Depth of ultraviolet bond scission at fixed absorption: limits and scaling

1. The model and the half-survival depth

A porous organosilicate film occupies 0 ≤ x ≤ h, with x measured from the exposed surface. It is treated as a homogeneous medium that initially holds n₀ Si–CH₃ bonds per unit volume, pores included. The fraction of these bonds that survives at depth x is S. Three premises define the model.

(i) Monochromatic light enters at normal incidence, is not scattered in the film and is not reflected by the substrate. The photon flux just inside the surface is Φ(t), and the fluence is F = ∫Φ dt. If the surface reflects a fraction R of the light, F is 1 − R times the fluence that arrives from outside.

(ii) The absorption coefficient a is independent of depth and time, so scission leaves the absorption unchanged.

(iii) A bond breaks at a rate equal to s times the local photon flux. The constant scission cross section s is the absorption cross section of the bond multiplied by the probability that an absorption breaks it. Bonds do not re-form or move, and no other process removes them.

The Beer–Lambert law and premise (iii) give the local flux φ and the rate equation,

φ(x, t) = Φ(t) e^(−ax),   ∂S/∂t = −sφS.   (1)

Integration from S = 1 at t = 0 yields

S = e^(−u),   u = sF e^(−ax),   (2)

where u is the local dose, s times the local fluence. The history of the flux enters through F alone, so a short intense exposure and a long weak one of equal fluence leave the same profile.

Survival increases with depth. It equals 1/2 where u = ln 2, that is, at

x_half = (1/a) ln(sF/ln 2),   for ln 2 < sF < e^(ah) ln 2.   (3)

Below the lower limit more than half of the bonds survive at every depth, including the surface. Above the upper limit fewer than half survive at every depth, including the bottom of the film.

2. Dimensional analysis

Because the problem is one-dimensional, the unit of depth and the unit of lateral area can be rescaled independently. The quantities x and h are depths, a is an inverse depth, s is an area, F is an inverse area, and n₀ is the inverse of an area times a depth. Six quantities and two independent dimensions leave four dimensionless groups:

ξ = ax,   D = sF,   H = ah,   β = sn₀/a.   (4)

Here ξ is the optical depth, D the surface dose and H the optical thickness. In the fresh film a unit volume absorbs aφ photons and loses sn₀φ bonds per unit time, so β is the initial number of bonds broken per absorbed photon. Premise (iii) allows at most one scission per absorbed photon, hence β ≤ 1.

Neither n₀ nor h occurs in (1), so dimensional analysis requires a·x_half = f(D). The form of f follows from a symmetry. Multiplying the fluence by a factor κ and moving deeper by (ln κ)/a leaves the local fluence unchanged, and therefore f(κD) = f(D) + ln κ. The logarithm is thus a consequence of exponential attenuation. The first-order kinetics fix the zero of f at D = ln 2.

3. Small and large dose: the moving front

Just above threshold, write D = (1 + ε) ln 2 with 0 < ε ≪ 1. Then

a·x_half = ln(1 + ε) = ε − ε²/2 + … .   (5)

The half-survival depth starts linearly in the excess dose, with a leading relative correction −ε/2. At constant flux it appears at the time t₀ = (ln 2)/(sΦ) and then follows x_half = (1/a) ln(t/t₀). Its speed is 1/(at), which at a given time is independent of s and Φ.

The local scaling exponent with respect to fluence is

m = d ln x_half/d ln F = 1/(a·x_half).   (6)

It diverges at threshold and tends to zero at large dose. The crossover m = 1 lies at D = e ln 2 = 1.88, where the front is one absorption length deep. Small changes of the parameters combine as

δx_half/x_half = −δa/a + m(δs/s + δF/F).

Beyond the crossover the depth is therefore more sensitive to a than to s or F. Each tenfold increase in fluence adds the same distance (ln 10)/a, and doubling the depth requires the dose to rise from D to D²/ln 2.

Eliminating D between (2) and (3) gives

S = exp[−(ln 2) e^(−a(x − x_half))].   (7)

The profile moves inward without changing shape. A survival level p lies at the depth (1/a) ln[D/ln(1/p)], provided this is inside the film. The distance between the levels p = 1/10 and p = 9/10 is

Δ = (1/a) ln[ln 10/ln(10/9)] = 3.08/a,   (8)

independent of dose. The depth of the front equals this width at D = (ln 2)(ln 10)/ln(10/9) = 15.1. Above that dose the ratio Δ/x_half continues to fall, but as the inverse of a logarithm.

The scaling with a depends on what is held fixed. At fixed s and F, x_half is proportional to 1/a. If instead β, n₀ and F are fixed, s = βa/n₀ grows in proportion to a, and

x_half = (1/a) ln(a/a_c),   a_c = n₀ ln 2/(βF).   (9)

For a < a_c the surface dose is below threshold, and for a ≫ a_c the light is absorbed close to the surface. The derivative of (9) vanishes at a = e·a_c, which is again D = e ln 2. In a sufficiently thick film the greatest depth attainable with the given fluence is thus βF/(e n₀ ln 2).

4. The number of broken bonds

Take first h → ∞. The number of broken bonds per unit area is n₀L, where L = ∫(1 − S) dx is the thickness of a fully stripped layer with the same loss. With u as the integration variable, dx = −du/(au), and

aL = Ein(D),   Ein(D) = ∫ from 0 to D of (1 − e^(−u)) du/u.   (10)

For small dose, term-by-term integration of the exponential series gives

aL = D − D²/4 + D³/18 − … .   (11)

The leading term is n₀L = βF, a loss proportional to the number of photons. It is present below the threshold of (3), where no half-survival depth exists. The relative correction −D/4 arises from the depletion of bonds.

For large dose we use the identity Ein(D) = ln D + γ + E₁(D). Here γ = 0.5772 is Euler's constant and E₁(D) is the integral of e^(−u)/u from D to infinity. One integration by parts gives E₁(D) = e^(−D)/D minus the integral of e^(−u)/u² over the same range. That last integral is positive and less than e^(−D)/D², so

aL = ln D + γ + E₁(D),   (1 − 1/D) e^(−D)/D < E₁(D) < e^(−D)/D.   (12)

The correction to the logarithm is exponentially small in D. Subtracting (3) gives

L − x_half = [γ + ln(ln 2) + E₁(D)]/a,   (13)

which tends to 0.211/a. At large dose the two measures of damage depth advance at the same rate, with a constant offset.

The crossover between (11) and (12) can be located through the number of bonds broken per additional photon,

η = n₀ dL/dF = β(1 − e^(−D))/D.   (14)

For small D this is β(1 − D/2 + …), and for large D it approaches β/D. The two leading forms intersect at D = 1, and η has fallen to β/2 at D = 1.59. The decline as 1/D follows from premise (ii): the stripped layer goes on absorbing, and the fraction of the light that reaches x_half is (ln 2)/D.

5. Thin and thick films

With no reflection from the substrate, (2) holds unchanged in a film of finite thickness. The dose at the bottom is v = D e^(−H), and stopping the depth integral at h gives

aL_h = Ein(D) − Ein(v).   (15)

For an optically thin film, expand S about the surface. Its first two derivatives with respect to ξ at ξ = 0 are D e^(−D) and D(D − 1) e^(−D). The mean survival is therefore

1 − L_h/h = e^(−D) [1 + DH/2 + D(D − 1)H²/6 + …].   (16)

When both H ≪ 1 and DH ≪ 1, the film loses its bonds uniformly, with a leading relative correction DH/2 to the survival. By (3), the half-survival level crosses the whole film while the dose rises by the factor e^H = 1 + H + … .

For an optically thick film with v ≪ 1, applying the series (11) to Ein(v) gives

L_h = L − (v − v²/4 + …)/a.   (17)

The thickness enters through the exponentially small factor e^(−H) in v. In the opposite regime, v ≫ 1, applying (12) to both terms of (15) gives

h − L_h = [E₁(v) − E₁(D)]/a.   (18)

If also D − v ≫ 1, the right side has the leading form e^(−v)/(av), and the loss saturates at n₀h.

A thick film thus passes through three regimes. The loss is linear in fluence for D ≪ 1, logarithmic for 1 ≪ D ≪ e^H, and saturated for D ≫ e^H. The two crossovers are H/ln 10 decades of fluence apart, so a wide logarithmic regime requires H ≫ 1.

6. Departure from fixed absorption

To find the leading correction when premise (ii) is relaxed, let a fraction b of the initial absorption disappear in proportion to the bonds broken, with 0 ≤ b ≤ 1. The film is taken thick enough to contain the front. The flux now obeys

∂φ/∂x = −a(1 − b + bS)φ.

The local dose is u = s∫φ dt, and S = e^(−u) still holds. Multiply the flux equation by s and integrate over time at fixed depth, using sφ dt = du. The result is

∂u/∂ξ = −[(1 − b)u + b(1 − e^(−u))],

with u = D at the surface. Separating variables gives

a·x_half = ∫ from ln 2 to D of du/[(1 − b)u + b(1 − e^(−u))].   (19)

The threshold D = ln 2 is unchanged. The denominator can be written as u[1 − bq(u)], with q(u) = 1 − (1 − e^(−u))/u. Since 0 < q < 1, for b < 1 we have

ln(D/ln 2) ≤ a·x_half ≤ ln(D/ln 2)/(1 − b).   (20)

The loss of absorption therefore deepens the front by a relative amount of at most b/(1 − b), whatever the dose.

For small b, expand 1/(1 − bq) as a geometric series. The first-order integrand q/u is the derivative of G(u) = ln u + (1 − e^(−u))/u + E₁(u), so

a·x_half = ln(D/ln 2) + b[G(D) − G(ln 2)] + … .   (21)

The remaining terms are positive, and their sum is less than [b²/(1 − b)] ln(D/ln 2).

At the other limit, b = 1, the stripped layer is transparent and (19) integrates to

a·x_half = ln(e^D − 1) = D − e^(−D) − … .   (22)

At large dose the depth is now linear in fluence. For b slightly below 1 and D ≫ 1, equation (19) gives d(a·x_half)/dD = 1/[(1 − b)D + b], apart from a term b e^(−D) dropped from the denominator. The advance is linear up to the crossover D = b/(1 − b). Beyond it the logarithm returns, with the residual absorption length 1/[(1 − b)a] in place of 1/a.

7. Numbers for an argon plasma

Take the argon emission at a wavelength of 106 nm, for which the photon energy is 11.7 eV. The film is a model organosilicate with the assumed parameters a = 0.025 nm⁻¹, s = 10⁻¹⁷ cm², n₀ = 5 × 10²¹ cm⁻³ and h = 200 nm. The entering flux is assumed constant at Φ = 2 × 10¹⁵ cm⁻² s⁻¹, which carries 3.75 mW/cm². All results below belong to this model.

The absorption length is 40 nm, the optical thickness is H = 5, and β = 0.200. The half-survival level enters the film at t₀ = 34.7 s, passes the crossover m = 1 at 94.2 s, and reaches the substrate at 5140 s. It advances by 92.1 nm per decade of exposure time, and the width of the front is Δ = 123 nm. Equations (3), (10) and (15) give the following values.

t (s) | D | x_half (nm) | L (nm) | L_h (nm)
10 | 0.200 | below threshold | 7.62 | 7.56
60 | 1.20 | 22.0 | 36.7 | 36.4
300 | 6 | 86.3 | 94.8 | 93.2
1000 | 20 | 134 | 143 | 138
3000 | 60 | 178 | 187 | 172

In the first row, the first two terms of (11) give L = 7.60 nm. In the third row, the term E₁ in (12) contributes 0.014 nm, and L − x_half is within one percent of its limit of 8.43 nm. In the last row the bottom dose has reached v = 0.404, and the substrate cuts off enough of the profile that L_h is smaller than x_half.

Compared with the half-survival depth x_half, drawn as zero before t₀ = 34.7 s, the stripped thickness L grows without a threshold and then runs parallel to it on a logarithmic time axis, 8.43 nm deeper. Both curves are for an infinitely thick film, with a = 0.025 nm⁻¹, s = 10⁻¹⁷ cm² and Φ = 2 × 10¹⁵ cm⁻² s⁻¹ held fixed. The curve L_h for the film of thickness h = 200 nm follows L at first, but bends away as the front nears the substrate, which it reaches at 5140 s, and saturates at h.

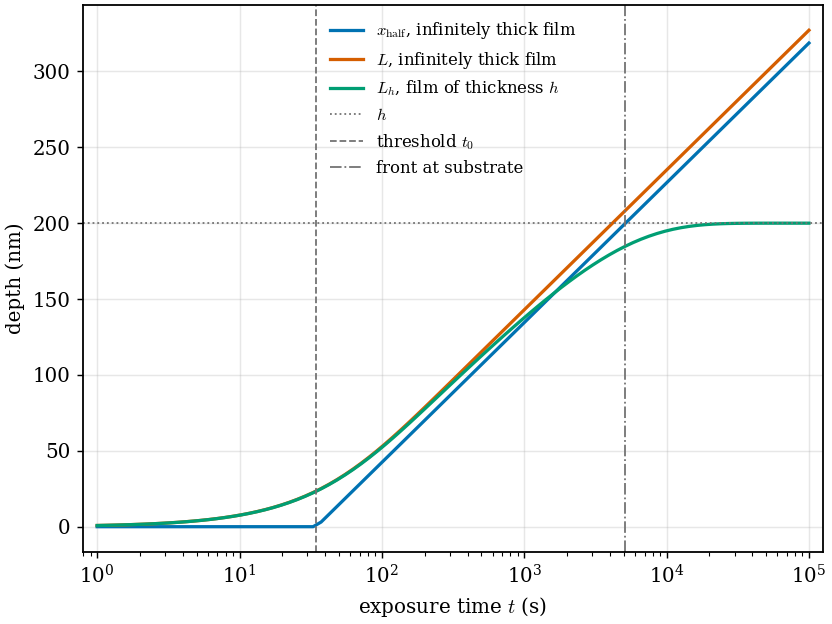

The exposure of 300 s corresponds to F = 6.00 × 10¹⁷ cm⁻². Its half-survival depth of 86.3 nm is smaller than Δ, so the damage is graded over a distance greater than its median reach x_half. The exponent is m = 0.463, and halving either the flux or the time moves the front back by (ln 2)/a = 27.7 nm.

Suppose finally that each photon absorbed by a bond breaks it and that the products are transparent. The bonds then contribute sn₀S to the absorption coefficient, so b = β. For the same exposure, the first-order formula (21) gives x_half = 96.1 nm and the integral (19) gives 97.5 nm. Both lie between the fixed-absorption depth of 86.3 nm and the upper bound of 108 nm set by (20).